# Thermodynamic routes to the exchange-correlation free energy

## The system and the claim

**Student:** The free energy of the electron gas contains an entropy, and its interaction energy does not. How can the second determine the first?

**Lecturer:** Through its values at all higher densities with the same degeneracy. Take $N$ nonrelativistic electrons, half of each spin, in canonical equilibrium at temperature $T$. They sit in a hard-walled sphere of radius $R$ and volume $V$, filled with a uniform positive background of density $n=N/V$. We use Hartree units, in which $\hbar$, the electron mass and $e^2/4\pi\epsilon_0$ equal one, and we set $k_B=1$. The Hamiltonian is $H=K+W$, with

$$K=\sum_i\frac{p_i^2}{2},\qquad W=\sum_{i<j}\frac{1}{|\mathbf r_i-\mathbf r_j|}-\sum_i\int_V\frac{n\,d^3r'}{|\mathbf r_i-\mathbf r'|}+\frac{3N^2}{5R}.\tag{1}$$

The last term is the self-energy of the background. Define $r_s=(3/4\pi n)^{1/3}$, so that $R=N^{1/3}r_s$. The Fermi wave number is $k_F=1/(\lambda r_s)$ with $\lambda=(4/9\pi)^{1/3}$, and the reduced temperature is

$$\theta=\frac{T}{k_F^2/2}=2\lambda^2Tr_s^2.\tag{2}$$

**Student:** And what counts as exchange-correlation?

**Lecturer:** The difference from the ideal gas at the same $N$, $R$ and $T$, which I mark with a subscript 0. Per electron, the free energy is $f\equiv f_{xc}=(F-F_0)/N$, the interaction energy is $v=\langle W\rangle/N$, the kinetic part is $k_{xc}=(\langle K\rangle-\langle K\rangle_0)/N$, and the internal energy is $e_{xc}=k_{xc}+v$. I claim that

$$f(r_s,\theta)=\frac{1}{r_s^2}\int_0^{r_s}s\,v(s,\theta)\,ds\tag{3}$$

and

$$\begin{aligned}v&=2f+r_s\,\partial_{r_s}f,\\ e_{xc}&=f-\theta\,\partial_\theta f,\\ k_{xc}&=-f-r_s\,\partial_{r_s}f-\theta\,\partial_\theta f.\end{aligned}\tag{4}$$

Here $\partial_{r_s}$ is taken at fixed $\theta$, and $\partial_\theta$ at fixed $r_s$.

**Student:** A sphere with a wall is not a homogeneous gas.

**Lecturer:** Both derivations work at finite $N$. To pass to the infinite gas, we assume that $N\to\infty$ at fixed $r_s>0$ and $\theta$ gives a homogeneous fluid, and that this limit commutes with the integral in (3) and the derivatives in (4).

## First route: switching on the interaction

**Lecturer:** Put $H_g=K+gW$ with $0\le g\le1$, and hold $N$, $R$ and $T=1/\beta$ fixed. The free energy $F_g=-T\ln Z_g$, with $Z_g=\mathrm{Tr}\,e^{-\beta H_g}$, runs from $F_0$ to $F$. We need its derivative with respect to $g$.

**Student:** $K$ and $W$ do not commute, so you cannot differentiate that exponential as if it were a number.

**Lecturer:** Duhamel's formula keeps the order of the operators:

$$\partial_g e^{-\beta H_g}=-\int_0^\beta e^{-(\beta-\tau)H_g}\,W\,e^{-\tau H_g}\,d\tau.$$

Under the trace, cyclic invariance joins the two exponentials, and the integrand no longer depends on $\tau$. Hence $\partial_gZ_g=-\beta\,\mathrm{Tr}(We^{-\beta H_g})$ and $\partial_gF_g=\langle W\rangle_g$, the average in the equilibrium state of $H_g$. Integration gives

$$f=\frac1N\int_0^1\langle W\rangle_g\,dg.\tag{5}$$

**Student:** That requires a gas with a weakened charge for every $g$. You promised a formula in terms of the fully charged gas.

**Lecturer:** A change of length scale converts one into the other. Write $\mathbf r_i=r_s\mathbf x_i$. In the new coordinates the sphere has radius $N^{1/3}$, whatever the density. The Laplacian gives $K=\tilde K/r_s^2$, and each term of $W$ gives $W=\tilde W/r_s$, where $\tilde K$ and $\tilde W$ contain neither $r_s$ nor $T$. With (2),

$$\frac{H_g}{T}=\frac{2\lambda^2}{\theta}\left(\tilde K+g\,r_s\tilde W\right).\tag{6}$$

At given $\theta$, the equilibrium state therefore depends on $g$ and $r_s$ through their product $s=gr_s$. Call $w(s,\theta)$ the average of $\tilde W/N$ in that state. The weakened gas has $\langle W\rangle_g/N=w(gr_s,\theta)/r_s$. The fully charged gas with density parameter $s$ has $v(s,\theta)=w(s,\theta)/s$. Eliminating $w$,

$$\frac{\langle W\rangle_g}{N}=g\,v(gr_s,\theta).$$

Insert this in (5) and substitute $g=s/r_s$. Then $g\,dg=s\,ds/r_s^2$, and you have (3).

**Student:** You held $T$ fixed while charging, but (3) holds $\theta$ fixed. Which is it?

**Lecturer:** During the charging both $n$ and $T$ are fixed, so $\theta$ is fixed too. The fully charged gas that stands in for coupling $g$ has density $n/g^3$ and temperature $T/g^2$. The path of integration in (3) is thus the curve $T\propto n^{2/3}$, which differs from an isotherm.

**Student:** That curve runs to infinite density, where $v=w/s$ diverges.

**Lecturer:** The integrand is $sv=w$, and it tends to the ideal-gas average $w(0,\theta)$. That average is finite, because the ideal pair density is bounded and the Coulomb singularity is integrable in three dimensions.

Now multiply (3) by $r_s^2$ and differentiate at fixed $\theta$. This gives $2r_sf+r_s^2\partial_{r_s}f=r_sv$, the first line of (4). Next apply the Gibbs–Helmholtz relation $E=F-T\,\partial F/\partial T$ to the interacting and ideal gases and subtract. At fixed density $T\partial_T=\theta\partial_\theta$, which gives the second line. The third is $k_{xc}=e_{xc}-v$.

## Second route: the virial theorem

**Student:** I distrust an argument that passes through charges no electron has. Can you do it without varying the charge?

**Lecturer:** Yes. We find two linear equations for the two unknowns $k_{xc}$ and $v$, one from the pressure and one from the energy. To give the wall a finite force, replace it for now by the potential $U=\sum_i(|\mathbf r_i|/R)^M$, which becomes the hard wall as $M\to\infty$. Define the virial operator $G=\tfrac12\sum_i(\mathbf r_i\cdot\mathbf p_i+\mathbf p_i\cdot\mathbf r_i)$. The canonical commutation relations give

$$i[H+U,G]=\sum_i p_i^2-\sum_i\mathbf r_i\cdot\nabla_i(W+U).$$

The equilibrium density matrix commutes with $H+U$, so the average of the commutator vanishes:

$$2\langle K\rangle=\Big\langle\sum_i\mathbf r_i\cdot\nabla_i(W+U)\Big\rangle.\tag{7}$$

**Student:** Now you will invoke Euler's theorem for a potential of degree $-1$. But inside the sphere the background contributes $-N(3R^2-r_i^2)/2R^3$ for each electron, and that is a parabola.

**Lecturer:** It has degree $-1$ in the position and the radius together. So does every term of $W$, while $U$ has degree zero in the same variables. Euler's theorem therefore reads

$$\sum_i\mathbf r_i\cdot\nabla_i(W+U)=-W-R\,\partial_R(W+U),$$

with $\partial_R$ taken at fixed $N$ and fixed positions. By the Hellmann–Feynman theorem, the expectation of $\partial_R(W+U)$ in an eigenstate is the rate at which its energy shifts with $R$. The thermal average of these rates is $\partial F/\partial R=-4\pi R^2P$, where $P=-\partial F/\partial V$ at fixed $N$ and $T$. This pressure includes the work of compressing the background along with the electrons. Equation (7) becomes

$$2\langle K\rangle+\langle W\rangle=3PV.\tag{8}$$

**Student:** Your soft wall stores energy, and you have left it out of $e_{xc}$.

**Lecturer:** Since $\sum_i\mathbf r_i\cdot\nabla_iU=MU$, equation (7) says that $M\langle U\rangle=2\langle K\rangle-\langle\sum_i\mathbf r_i\cdot\nabla_iW\rangle$. We assume that the averages on the right, together with $\langle W\rangle$ and $P$, converge to finite hard-wall values as $M\to\infty$. Then $\langle U\rangle$ vanishes as $1/M$, and (8) holds for the hard wall. The same argument without $W$ gives $2\langle K\rangle_0=3P_0V$. With $P_{xc}=P-P_0$, subtraction leaves

$$2k_{xc}+v=\frac{3P_{xc}}{n}.\tag{9}$$

Thermodynamics supplies the right side, because $3P_{xc}/n$ equals $-r_s$ times the derivative of $f$ with respect to $r_s$ at fixed $T$. Along an isotherm $\theta\propto r_s^2$, so the chain rule adds a term in $\partial_\theta f$. For the second equation, the exchange-correlation entropy per electron is $\sigma_{xc}=-\partial f/\partial T$ at fixed density, and $e_{xc}=f+T\sigma_{xc}$. Together,

$$\begin{aligned}2k_{xc}+v&=-r_s\,\partial_{r_s}f-2\theta\,\partial_\theta f,\\ k_{xc}+v&=f-\theta\,\partial_\theta f.\end{aligned}\tag{10}$$

The second equation is the middle line of (4). The first minus the second is the last line. In twice the second minus the first, the $\theta$ derivatives cancel and $v=2f+r_s\partial_{r_s}f$ remains.

**Student:** That is a differential equation for $f$, and it falls short of (3). Its general solution is

$$r_s^2f=\int_0^{r_s}s\,v(s,\theta)\,ds+C(\theta),$$

and nothing you have said removes $C$.

**Lecturer:** A term $C(\theta)/r_s^2$ contributes nothing to $v$ and satisfies (9) as an ideal gas does, so we need one more principle. The free energy is the minimum of $\mathrm{Tr}\,\rho(H+T\ln\rho)$ over normalised density matrices $\rho$. Using the ideal state as a trial state for the interacting gas gives $F\le F_0+\langle W\rangle_0$. Using the interacting state as a trial state for the ideal gas gives $F_0\le F-\langle W\rangle$. These are the Gibbs–Bogoliubov inequalities,

$$v\le f\le v_0,\qquad v_0=\langle W\rangle_0/N.\tag{11}$$

We assume that $r_sv$ and $r_sv_0$ stay bounded as $r_s\to0$ at fixed $\theta$. Then the integral converges, and (11) squeezes $r_s^2f$ to zero. Hence $C=0$, which proves (3).

## What each route assumes

**Student:** Both routes used the form of the Coulomb law. In what sense are they independent?

**Lecturer:** They share the model, and neither borrows a conclusion from the other. The shared premises are canonical equilibrium, fixed spin composition, the Hamiltonian (1) with a background that follows the density, and the passage to the infinite gas. The quadratic dispersion enters the first route as $K=\tilde K/r_s^2$ and the second as the term $\sum_i p_i^2$ in the commutator. The Coulomb law enters the first as $W=\tilde W/r_s$ and the second as the degree $-1$ in Euler's theorem. Neither route assumes weak coupling at the state of interest, or any particular value of $\theta$.

**Student:** Then where do they differ?

**Lecturer:** The first route needs the whole family $H_g$, with $F_g$ differentiable from $g=0$ to $g=1$ and with the background charged along with the electrons. It uses no pressure and no wall force. Its constant of integration is fixed by construction, since $F_g=F_0$ at $g=0$.

The second route obtains (4) from one state and its neighbours in temperature and volume. It needs the hard-wall limit, and a pressure defined with the background compressed. To reach (3), it also needs the inequalities (11) and the two bounds at high density.

## The exchange and Debye–Hückel limits

**Student:** Any smooth $f$ put into (4) returns some $v$, $e_{xc}$ and $k_{xc}$. How can such identities constrain a fit?

**Lecturer:** They turn a known limit of $v$ into limits of the other quantities. For a term $v\propto r_s^\alpha\theta^\gamma$ with $\alpha>-2$, equations (3), (4) and (10) give

$$f=\frac{v}{2+\alpha},\quad e_{xc}=(1-\gamma)f,\quad k_{xc}=-(1+\alpha+\gamma)f,\quad \frac{P_{xc}}{n}=-\frac{\alpha+2\gamma}{3}f.\tag{12}$$

From here on we take the infinite gas and assume that its limiting forms may be differentiated term by term.

The first input is the premise that $r_sv$ tends to its first-order value as $r_s\to0$ at fixed $\theta$. The background cancels the direct term, leaving exchange between equal spins:

$$v_x=-\frac1n\int\frac{d^3k\,d^3k'}{(2\pi)^6}\,\frac{4\pi\,n_kn_{k'}}{|\mathbf k-\mathbf k'|^2}=-\pi n\,\overline{q^{-2}}.\tag{13}$$

Here $n_k$ is the ideal Fermi occupation for one spin, which integrates to $n/2$. The bar averages over $\mathbf q=\mathbf k-\mathbf k'$ for two momenta drawn independently from that distribution. In units of $k_F$ the distribution is fixed by $\theta$, so $v_x=-a(\theta)/r_s$, and (3) gives $f_x=v_x$.

At $\theta=0$, the overlap volume of two Fermi spheres gives $y=q/k_F$ the probability density $3y^2(1-3y/4+y^3/16)$ on $0\le y\le2$. The mean of $y^{-2}$ is then $9/4$. For $\theta\gg1$ the momenta are Maxwellian, each component of $\mathbf q$ has variance $2T$, and $\overline{q^{-2}}=1/(2T)$. Therefore

$$a(0)=\frac{3}{4\pi\lambda},\qquad a(\theta)\simeq\frac{3\lambda^2}{4\theta}\quad(\theta\gg1).\tag{14}$$

The coefficients $3/(4\pi\lambda)$ and $3\lambda^2/4$ are 0.458 and 0.204.

**Student:** That accounts for $r_s^{-1}$. Where does a half-integer power come from?

**Lecturer:** From screening. Take $\theta\gg1$ and a small coupling parameter $\Gamma=1/(r_sT)$, and adopt the Debye–Hückel model of classical electrons with a linearised Boltzmann factor. Let $\phi(r)$ be the mean potential energy of an electron at distance $r$ from a given one. The density changes by $-n\phi/T$, so away from the origin Poisson's equation reads

$$\nabla^2\phi=\kappa^2\phi,\qquad\kappa^2=\frac{4\pi n}{T}=\frac{6\lambda^2}{r_s\theta}.$$

The decaying solution with a unit charge at the origin is $\phi=e^{-\kappa r}/r$. Subtracting $1/r$ and letting $r\to0$ leaves $-\kappa$, the energy of the electron in its own screening cloud. Halving this to count each pair once gives $v_{DH}=-\kappa/2$. Since $\alpha=-1/2$, equation (12) yields

$$f_{DH}=-\frac{\kappa}{3}=-\sqrt{\frac23}\,\frac{\lambda}{\sqrt{r_s\theta}}.\tag{15}$$

The rest of (12) fills in this table.

| Term | $\alpha$ | $\gamma$ | $v/f$ | $e_{xc}/f$ | $k_{xc}/f$ | $P_{xc}/(nf)$ |
|---|---|---|---|---|---|---|
| Exchange, $\theta=0$ | −1 | 0 | 1 | 1 | 0 | 1/3 |
| Exchange, $\theta\gg1$ | −1 | −1 | 1 | 2 | 1 | 1 |
| Debye–Hückel | −1/2 | −1/2 | 3/2 | 3/2 | 0 | 1/2 |

**Student:** The zero in the last row passes a check, because classical momenta stay Maxwellian whatever the interaction. But the middle row has a kinetic contribution, although $f_x=v_x$ seems to leave no room for one.

**Lecturer:** In the free energy it cancels against $-T\sigma_{xc}$, and we can check it without (4). To first order, the change in $\langle K\rangle$ is $-1/T$ times the ideal-gas covariance of $K$ and $W$. For Maxwellian momenta, exchange is a pair energy proportional to $q^{-2}$. The part of a pair's kinetic energy that is correlated with it is the relative part $q^2/4$. With $\overline{q^2}=6T$,

$$k_{xc}=-\frac{f_x}{T}\left(\frac{1}{4\,\overline{q^{-2}}}-\frac{\overline{q^2}}{4}\right)=-\frac{f_x}{T}\left(\frac T2-\frac{3T}{2}\right)=f_x,$$

as the table says.

## Constraints on a Padé fit

**Student:** What does all this demand of a rational function of $\sqrt{r_s}$?

**Lecturer:** Write the fit with five coefficients that depend on $\theta$:

$$f_P=-\frac{1}{r_s}\,\frac{A_0+A_1\sqrt{r_s}+A_2r_s}{1+B_1\sqrt{r_s}+B_2r_s}.$$

Expanding at small $r_s$ and applying (4) gives

$$f_P=-\frac{A_0}{r_s}-\frac{A_1-A_0B_1}{\sqrt{r_s}}+O(1),\qquad v_P=-\frac{A_0}{r_s}-\frac32\,\frac{A_1-A_0B_1}{\sqrt{r_s}}+O(1).$$

Higher powers in the numerator or denominator would leave these two orders unchanged. We take as a premise that, for $\theta\gg1$ and $\Gamma\ll1$, the exchange and Debye–Hückel terms add to give the leading behaviour of $f$. Matching then requires

$$A_0=a(\theta),\qquad\lim_{\theta\to\infty}\sqrt\theta\,(A_1-A_0B_1)=\sqrt{\tfrac23}\,\lambda.\tag{16}$$

The last constant is 0.425.

**Student:** Exchange has the stronger power of $r_s$, and screening decays more slowly with $\theta$. Which one is the limit?

**Lecturer:** That depends on the path. For $\theta\gg1$, equations (14) and (15) give

$$\frac{f_x}{f_{DH}}=\frac{3\lambda}{4}\sqrt{\frac32}\,\frac{1}{\sqrt{r_s\theta}},$$

with a prefactor of 0.479. Exchange dominates as $r_s\to0$ at fixed $\theta$, and screening dominates as $\theta\to\infty$ at fixed $r_s$. For the fit to reproduce the second limit, it suffices that $B_1$, $B_2$ and $\sqrt\theta A_2$ tend to zero, in addition to (16). Since $\sqrt\theta A_0\to0$ by (14), the ratio $f_P/f_{DH}$ then tends to one.

## Two model systems

**Student:** What does the two-term form $f=f_x+f_{DH}$ give in a definite case?

**Lecturer:** Take first a model doped semiconductor with one parabolic valley, an assumed effective mass $m^*$ of 0.1 electron masses and an assumed relative permittivity $\epsilon$ of 12. Its donors are taken as fully ionised and smeared into the background. The formulas carry over with the Bohr radius multiplied by $\epsilon m_e/m^*$ and the hartree by $m^*/(m_e\epsilon^2)$. Take second a model hydrogen plasma, assumed fully ionised, with its protons smeared in the same way. With $f=f_x+f_{DH}$ in the forms for $\theta\gg1$, the two models give these values per electron.

| Quantity | Semiconductor | Hydrogen plasma |
|---|---|---|
| $n$ in cm⁻³ | 10¹⁵ | 10²⁰ |
| Temperature | 300 K | 20 eV |
| $r_s$ | 9.77 | 25.3 |
| $\theta$ | 70.9 | 255 |
| $\Gamma$ | 0.0748 | 0.0539 |
| $f_x=k_{xc}$ in meV | −0.00556 | −0.862 |
| $f_{DH}$ in meV | −0.305 | −144 |
| $v$ in meV | −0.464 | −217 |
| $e_{xc}$ in meV | −0.469 | −218 |

Both have $\theta>10$ and $\Gamma<1/10$. In both, screening supplies the larger part of $f$ and drops out of $k_{xc}$. The entry $k_{xc}=f_x$ is thus the value of the two-term form, and our premise on the leading behaviour of $f$ does not require a fit to approach it at these temperatures.

The kinetic share $k_{xc}/f$ falls from one to zero as screening takes over from exchange, passing $1/2$ at $r_s\theta=0.229$, where $f_x=f_{DH}$. The plot shows it with the other three ratios for the two-term form at $\theta\gg1$ and $\Gamma\ll1$, where each depends only on $r_s\theta$ and runs from its exchange value on the left to its Debye–Hückel value on the right. The semiconductor, at $r_s\theta=693$, and the hydrogen plasma, at $r_s\theta=6430$, both lie far on the screening side, where $v$ and $e_{xc}$ nearly coincide at $3f/2$.

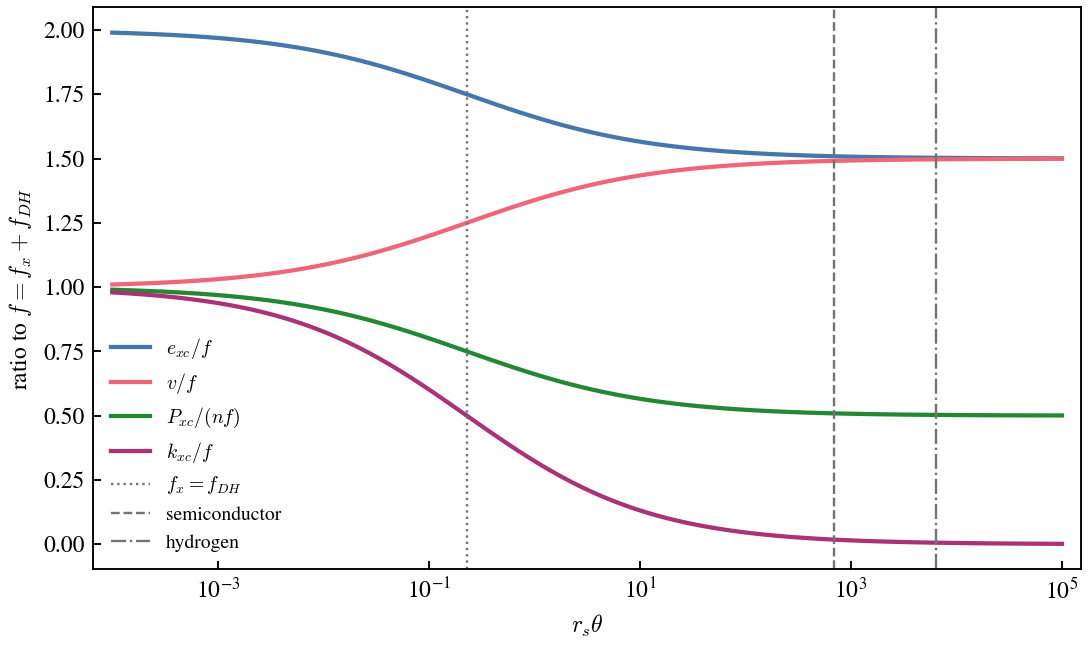

**Student:** In hydrogen the protons move, so they should screen as well.

**Lecturer:** In the same linearised model, mobile protons at the same temperature double $\kappa^2$. There are two particles per electron, each with energy $-\sqrt2\,\kappa/2$, so the interaction energy per electron is $2\sqrt2\,v_{DH}$. During charging $\kappa\propto\sqrt g$, hence $\langle W\rangle_g\propto\sqrt g$, and (5) again supplies the factor $2/3$. The screening free energy of the plasma is therefore $2\sqrt2\,f_{DH}$, or −408 meV per electron.

Electrons and protons treated as separate gases, each on its own background, would give $2f_{DH}$. The remaining −120 meV comes from coupling the two species. In this limit a fit for the electron gas must reproduce $f_{DH}$, and a free energy for the whole hydrogen plasma must reproduce $2\sqrt2\,f_{DH}$.